The Legendre expansion of r₁₂ and the 1s–2p pair of Be⁺

Conventions

Two electrons lie at distances r₁ and r₂ from a fixed nucleus, and θ₁₂ is the angle between their position vectors. The smaller of the two distances is r< and the larger is r>, which is taken to be non-zero. With x = cos θ₁₂ and t = r</r>, so that −1 ≤ x ≤ 1 and 0 ≤ t ≤ 1, the law of cosines gives the distance r₁₂ between the electrons:

r₁₂² = r₁² + r₂² − 2r₁r₂x = (r>)² (1 + t² − 2tx).

The Legendre polynomials are normalised by Pₗ(1) = 1. On −1 ≤ x ≤ 1 they obey |Pₗ(x)| ≤ 1 and are orthogonal, with ∫ Pₗ² dx = 2/(2l+1). Sums over l run from 0 to ∞ unless limits are given. The treatment is non-relativistic and uses atomic units: lengths are in bohr (a₀) and energies in hartree.

Statement

The distance between the electrons has the expansion

r₁₂ = Σₗ ρₗ(r₁, r₂) Pₗ(cos θ₁₂),   (1)

ρₗ = (r<)^(l+2) / [(2l+3) (r>)^(l+1)] − (r<)^l / [(2l−1) (r>)^(l−1)].   (2)

Equivalently, ρₗ = r> gₗ(t) with

gₗ(t) = t^(l+2)/(2l+3) − t^l/(2l−1).   (3)

The series Σₗ gₗ(t)Pₗ(x) converges absolutely and uniformly in t and x, equal radii included. The first two coefficients are

ρ₀ = r> + (r<)²/(3r>),   ρ₁ = −r< + (r<)³/[5(r>)²],   (4)

and ρ₀ is the spherical average of r₁₂. For a pair made of one s and one p orbital, ρ₀ determines the direct part of the mean distance and ρ₁ determines the exchange part.

Problems 1 to 4 prove the expansion and establish its properties. Problems 5 to 7 reduce the mean distance of an s–p pair to closed form, and Problem 8 applies the result to Be⁺.

Problem 1. The coefficients for unequal radii

Show that (1) and (2) hold for t < 1. Start from the Laplace expansion, valid for t < 1,

1/r₁₂ = Σₗ vₗ Pₗ(x),   vₗ = (r<)^l/(r>)^(l+1) = t^l/r>.   (5)

Solution. Write r₁₂ as r₁₂² times 1/r₁₂:

r₁₂/r> = (1 + t² − 2tx) Σₙ tⁿ Pₙ(x).

Since |Pₙ| ≤ 1 and t < 1, the sum converges absolutely and its terms may be rearranged. The factor x is absorbed by the recurrence relation

x Pₙ = [(n+1) Pₙ₊₁ + n Pₙ₋₁]/(2n+1).

A given Pₗ now arises in three ways. The factor 1 + t² acting on the term n = l contributes t^l + t^(l+2). The factor −2tx acting on the term n = l − 1 raises the degree and contributes −2l t^l/(2l−1); this expression vanishes at l = 0, where there is no such term. The same factor acting on the term n = l + 1 lowers the degree and contributes −2(l+1) t^(l+2)/(2l+3).

Collecting equal powers of t, the coefficient of Pₗ is

t^(l+2) [1 − (2l+2)/(2l+3)] + t^l [1 − 2l/(2l−1)] = t^(l+2)/(2l+3) − t^l/(2l−1).

This is gₗ(t), and multiplication by r> gives (2). At l = 0 the denominator 2l − 1 equals −1, so the second term of (2) becomes +r>. Setting l = 0 and l = 1 gives (4).

Problem 2. Equal radii and the truncation error

Show that the series converges uniformly and that (1) remains true at t = 1. Let S_L be the sum of the terms of (1) with l ≤ L. Show that

|r₁₂ − S_L| ≤ ε_L r>,   ε_L = 1/(2L+1) + 1/(2L+3),   (6)

with equality where the electrons coincide.

Solution. For l ≥ 1 we have gₗ(0) = 0 and

−dgₗ/dt = t^(l−1) [l/(2l−1) − (l+2) t²/(2l+3)].

The bracket is smallest at t = 1, where it equals 2/[(2l−1)(2l+3)], a positive number. Hence gₗ decreases from zero as t grows. It is negative for 0 < t ≤ 1, and

|gₗ(t)| ≤ |gₗ(1)| = 1/(2l−1) − 1/(2l+3) = 4/[(2l−1)(2l+3)].   (7)

These bounds have a finite sum. By the Weierstrass test, Σₗ gₗPₗ converges absolutely and uniformly on the closed rectangle 0 ≤ t ≤ 1, −1 ≤ x ≤ 1, and its sum is continuous there. By Problem 1 the sum equals the continuous function √(1 + t² − 2tx) for t < 1. The two therefore agree at t = 1 as well.

The terms omitted from S_L have l ≥ L + 1, and (7) bounds each of them. In the sum of these bounds, the fraction 1/(2l+3) of term l cancels the fraction 1/(2l−1) of term l + 2. What remains are the leading fractions of the terms l = L + 1 and l = L + 2, which add up to ε_L. This proves (6).

Where the electrons coincide, r₁ = r₂ = r and x = 1. Every omitted term is then negative and reaches its bound. Since r₁₂ = 0 at that point,

S_L = ε_L r,   ε_L = 4(L+1)/[4(L+1)² − 1].   (8)

The largest error at given r> thus falls as 1/(L+1) for large L. To bring ε_L below 0.01, the sum must be carried to L = 100.

Problem 3. The spherical average and the first moment

Show that ρ₀ is the average of r₁₂ over the directions of either electron. Then obtain both coefficients in (4) by direct integration, without the Laplace expansion.

Solution. Uniform convergence allows (1) to be multiplied by Pₗ and integrated term by term. Orthogonality gives

ρₗ = [(2l+1)/2] ∫ r₁₂ Pₗ(x) dx,   with x from −1 to 1.

Take the polar axis along the position vector of one electron. The average over the directions of the other is then ½ ∫ r₁₂ dx, which is ρ₀.

To do the integrals, use u = r₁₂/r> as the variable at fixed t > 0. Then x = (1 + t² − u²)/(2t) and |dx| = u du/t, and u runs from 1 − t to 1 + t. Between these limits

∫ u² du = 2t + 2t³/3,   ∫ u⁴ du = 2t + 4t³ + 2t⁵/5.

For l = 0 it follows that

g₀ = [1/(2t)] ∫ u² du = 1 + t²/3.

For l = 1, with P₁ = x,

g₁ = [3/(4t²)] ∫ u² (1 + t² − u²) du = [3/(4t²)] (−4t³/3 + 4t⁵/15) = −t + t³/5.

Multiplication by r> reproduces (4). The spherical average rises from r>, when the inner electron is at the nucleus, to (4/3) r>, when both electrons lie on the same sphere.

Problem 4. The Laplacian and the cusp, term by term

Show that the identity ∇₁² r₁₂ = 2/r₁₂ holds for each l separately:

∇₁² [ρₗ Pₗ(x)] = 2 vₗ Pₗ(x).   (9)

Let T = −½(∇₁² + ∇₂²) be the kinetic energy of the pair. Find the γ for which (T + 1/r₁₂)(1 + γr₁₂) stays bounded as r₁₂ → 0. Show that with this γ the boundedness is lost when r₁₂ in the factor 1 + γr₁₂ is replaced by S_L.

Solution. With the position of electron 2 held fixed,

∇₁² [r₁ⁿ Pₗ(x)] = [n(n+1) − l(l+1)] r₁^(n−2) Pₗ(x).

Where r₁ is the smaller radius, ρₗ contains the powers n = l and n = l + 2. The bracket vanishes for the first and equals 2(2l+3) for the second, which leaves 2r₁^l/r₂^(l+1) = 2vₗ. Where r₁ is the larger radius, the powers are n = −l − 1 and n = 1 − l. The bracket vanishes for the first and equals −2(2l−1) for the second, which leaves 2r₂^l/r₁^(l+1) = 2vₗ.

A jump in slope at r₁ = r₂ would add a delta function to (9). The derivative ∂ρₗ/∂r₁ at that radius is

(l+2)/(2l+3) − l/(2l−1) from inside,
−(l+1)/(2l+3) + (l−1)/(2l−1) from outside.

Both equal −2/[(2l−1)(2l+3)], and ρₗ itself is continuous. No delta function appears, and (9) is proved. By symmetry the same equation holds for ∇₂².

From T r₁₂ = −2/r₁₂ we obtain

(T + 1/r₁₂)(1 + γr₁₂) = (1 − 2γ)/r₁₂ + γ.

This is bounded for γ = ½, the cusp condition for a function that does not vanish at coalescence. For the truncated factor, (9) gives instead

T (1 + S_L/2) = −(v₀P₀ + v₁P₁ + … + v_L P_L),

whose magnitude is at most (L+1)/r>. The potential term (1 + S_L/2)/r₁₂ diverges as the electrons meet at radius r, because by (8) its numerator tends to 1 + ε_L r/2. Each term of (1) cancels one partial wave of the repulsion, and no finite number of them cancels the pole.

Compared with the exact distance at equal radii, r₁₂ = 2r sin(θ₁₂/2), which rises linearly from zero, each truncated sum S_L starts with zero slope at the height ε_L r given by (8). The figure shows this for L = 1, 3 and 10 as a function of θ₁₂ at r₁ = r₂ = r, with the spherical average S₀ = (4/3) r as a horizontal line. Adding terms narrows the rounded region and lowers the value at coalescence from 0.53 r for L = 1 to 0.091 r for L = 10, but no finite sum has the cusp.

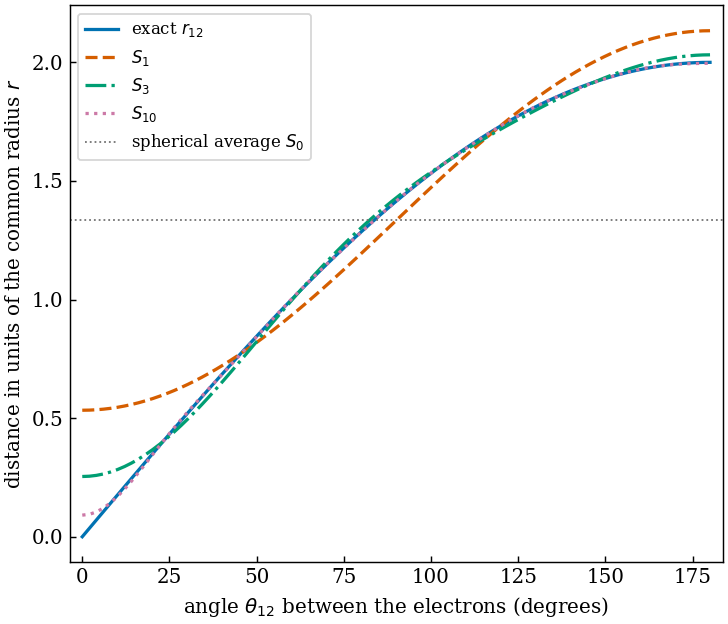

Problem 5. Which terms an s–p pair selects

Let φₛ = Rₛ(r)Y₀₀ and φₚ = Rₚ(r)Y₁ₘ. The spherical harmonics are orthonormal, and the radial functions are real, bounded, exponentially decaying and normalised by ∫ R² r² dr = 1. Radial integrals run from 0 to ∞ unless limits are given. The spatial pair functions are

Ψ± = [φₛ(1)φₚ(2) ± φₚ(1)φₛ(2)]/√2,

where the upper sign belongs to the spin singlet and the lower sign to the triplet. Show that

⟨r₁₂⟩± = D ± X,   (10)

D = ∬ r₁² Rₛ(r₁)² r₂² Rₚ(r₂)² ρ₀ dr₁ dr₂,   (11)

X = (1/3) ∬ w(r₁) w(r₂) ρ₁ dr₁ dr₂,   w(r) = r² Rₛ(r) Rₚ(r).   (12)

Solution. The orbitals are orthogonal through their angular parts, so Ψ± is normalised. Since r₁₂ is symmetric in the electrons, the four terms of the expectation value are equal in pairs. This gives (10) with

D = ∬ |φₛ(1)|² r₁₂ |φₚ(2)|² d³r₁ d³r₂,
X = ∬ φₛ*(1) φₚ(1) r₁₂ φₚ*(2) φₛ(2) d³r₁ d³r₂.

Insert (1), and integrate over the angles at fixed radii with the addition theorem

Pₗ(cos θ₁₂) = [4π/(2l+1)] Σₖ Yₗₖ*(Ω₁) Yₗₖ(Ω₂),   k = −l, …, l.

In D the density of electron 1 is spherical, so integration over its directions Ω₁ removes every term with l ≥ 1. The remaining integral of |Y₁ₘ|² over Ω₂ is 1, and (11) follows.

In X electron 1 carries the angular factor Y₀₀Y₁ₘ = Y₁ₘ/√(4π). Its integral with Yₗₖ* is 1/√(4π) for l = 1 and k = m, and zero otherwise. Electron 2 supplies the same factor. The angular weight is therefore (4π/3)/(4π) = 1/3 for each m, and (12) follows.

The term l = 1 thus enters through exchange and is absent from the direct integral. By Problem 2, ρ₁ is negative wherever both radii are non-zero. If w keeps one sign and does not vanish identically, X is negative, and for the same orbitals the triplet has the larger mean distance.

The angular argument applies equally to (5), since the set r₁ = r₂ has measure zero. The Coulomb exchange integral K is therefore given by (12) with v₁ = r</(r>)² in place of ρ₁, and it is positive under the same condition on w.

Problem 6. The direct integrals

Take the normalised nodeless functions

Rₛ = 2a^(3/2) e^(−ar),   Rₚ = (2/√3) b^(5/2) r e^(−br),   (13)

with positive exponents a and b, and put κ = a + b. Show that

D = 5/(2b) + b/(2a²) − b⁵/(2a²κ⁴) − b⁵/(2aκ⁵),   (14)

and that the mean distance of two electrons which both occupy φₛ is

Dₛₛ = 35/(16a).   (15)

Solution. First find the mean distance U(r) between the 1s electron and a point at radius r:

U(r) = ∫ 4a³y² e^(−2ay) ρ₀(y, r) dy.

For y below r the kernel is r + y²/(3r). For y above r it is y + r²/(3y), which can be written as

r + y²/(3r) − (y − r)³/(3ry).

The form r + y²/(3r) may thus be integrated over all y, with a correction from the region beyond r. Use ∫ yⁿ e^(−λy) dy = n!/λ^(n+1) throughout. The 1s density has ⟨y²⟩ = 3/a², so the first part is r + 1/(a²r). With y = r + z the correction is

−[4a³/(3r)] e^(−2ar) ∫ (r + z) z³ e^(−2az) dz = −e^(−2ar) [1/(2a) + 1/(a²r)].

Hence

U(r) = r + 1/(a²r) − e^(−2ar) [1/(a²r) + 1/(2a)].   (16)

By (11), D is the average of U over the 2p radial density (4b⁵/3) r⁴ e^(−2br). This density has ⟨r⟩ = 5/(2b) and ⟨1/r⟩ = b/2, which give the first two terms of (14). The exponential part of (16) contributes

−(4b⁵/3) [3!/(a²(2κ)⁴) + 4!/(2a(2κ)⁵)] = −b⁵/(2a²κ⁴) − b⁵/(2aκ⁵),

which completes (14).

For Dₛₛ, average U over the 1s radial density, which has ⟨r⟩ = 3/(2a) and ⟨1/r⟩ = a. The four terms of (16) give, in order,

Dₛₛ = 3/(2a) + 1/a − 1/(4a) − 1/(16a) = 35/(16a).

Problem 7. The exchange integrals

For the orbitals (13), show that

X = −168 a³b⁵/κ⁹,   K = (28/3) a³b⁵/κ⁷.   (17)

Solution. The product of the two overlap functions is

w(r₁) w(r₂) = (16/3) a³b⁵ r₁³ r₂³ e^(−κ(r₁+r₂)).

The integrand of (12) is symmetric in r₁ and r₂, so we integrate over one ordering of the radii and double the result. Put y = κr< and z = κr>. The six powers of the radii, the two differentials and the kernel ρ₁ together supply κ⁻⁹. The numerical prefactor is (1/3) × (16/3) × 2 = 32/9. Thus

X = (32/9) (a³b⁵/κ⁹) ∫ dy y³ e^(−y) ∫ dz z³ e^(−z) [y³/(5z²) − y],

where z runs from y to ∞. Over that range

∫ z e^(−z) dz = (y + 1) e^(−y),   ∫ z³ e^(−z) dz = (y³ + 3y² + 6y + 6) e^(−y).

The remaining integrals follow from ∫ yⁿ e^(−2y) dy = n!/2^(n+1). The two terms of the kernel give

(1/5) ∫ (y⁷ + y⁶) e^(−2y) dy = 81/16,
−∫ (y⁷ + 3y⁶ + 6y⁵ + 6y⁴) e^(−2y) dy = −837/16.

After multiplication by 32/9, the term (r<)³/[5(r>)²] contributes 18 a³b⁵/κ⁹ and the term −r< contributes −186 a³b⁵/κ⁹. Their sum is the X of (17).

For K the kernel is v₁ = κy/z², and the power of κ becomes κ⁻⁷. The double integral reduces to

∫ (y⁵ + y⁴) e^(−2y) dy = 21/8,

and (32/9) × (21/8) = 28/3. The signs of X and K are those found in Problem 5.

Problem 8. The 1s–2p pair in Be⁺

Describe the 1s²2p ²P state of Be⁺, with nuclear charge Z = 4, by one determinant of the spin orbitals 1sα, 1sβ and 2pα. Use the hydrogen-like functions (13) with a = Z − σₛ and b = (Z − σₚ)/2. The screening constants σₛ = 0.3 and σₚ = 2 are assumed parameters, and the results belong to this model.

Show that

⟨r₁₂ + r₁₃ + r₂₃⟩ = Dₛₛ + 2D − X.   (18)

Find the mean distances of the singlet and triplet 1s–2p pair functions and the part of (18) that comes from l = 1. Compare with a second model in which both screening constants are assumed to be zero.

Solution. By the Slater–Condon rules, the expectation value of a sum of spin-free pair operators in a determinant of orthonormal spin orbitals is a sum over the occupied pairs. Each pair contributes its direct integral, and a pair of equal spins contributes minus its exchange integral as well. Here the pair (1sα, 1sβ) gives Dₛₛ, the pair (1sβ, 2pα) gives D, and the pair (1sα, 2pα) gives D − X. Their sum is (18).

The pair of equal spins is a triplet. The 1s–2p pair of opposite spins is a mixture of singlet and triplet with equal weights, in which X cancels. The two 1s–2p pairs together therefore contribute (3/2)(D − X) + (1/2)(D + X) = 2D − X, in agreement with (18).

Equations (14), (15) and (17) give the following values.

Quantity | Screened model | Unscreened model
a (1/a₀) | 3.70 | 4.00
b (1/a₀) | 1.00 | 2.00
Dₛₛ, from l = 0 (a₀) | 0.5912 | 0.5469
D, from l = 0 (a₀) | 2.5364 | 1.3112
X, from l = 1 (a₀) | -0.0076 | -0.0341
Singlet distance D + X (a₀) | 2.5288 | 1.2771
Triplet distance D − X (a₀) | 2.5440 | 1.3454
Sum (18) (a₀) | 5.6716 | 3.2034
K (hartree) | 0.00933 | 0.0683

In the screened model the triplet pair is wider than the singlet pair by −2X = 0.0152 a₀, or 0.805 pm. The term l = 1 raises the sum of the three distances by −X = 0.00760 a₀. The term l = 1 of the Laplace expansion correspondingly lowers the electron repulsion of the determinant by K = 0.254 eV.

Both X and D scale as an inverse exponent, so the ratio |X|/D is a function of b/a. It is 0.30 % in the screened model, where b/a = 0.27. It is larger, 2.6 %, in the unscreened model, where b/a = 1/2.

Replacing r₁₂ by its spherical average ρ₀ would leave Dₛₛ and D unchanged but would give X = 0, so that the singlet and triplet distances would coincide. By Problem 5, the two-term sum

S₁ = r> + (r<)²/(3r>) + [(r<)³/(5(r>)²) − r<] cos θ₁₂

reproduces every mean distance in the table, although by (8) it equals (8/15) r instead of zero where two electrons meet at radius r. The terms with l ≥ 2 are needed for the cusp of Problem 4 and contribute nothing to the mean distances of the 1s²2p determinant.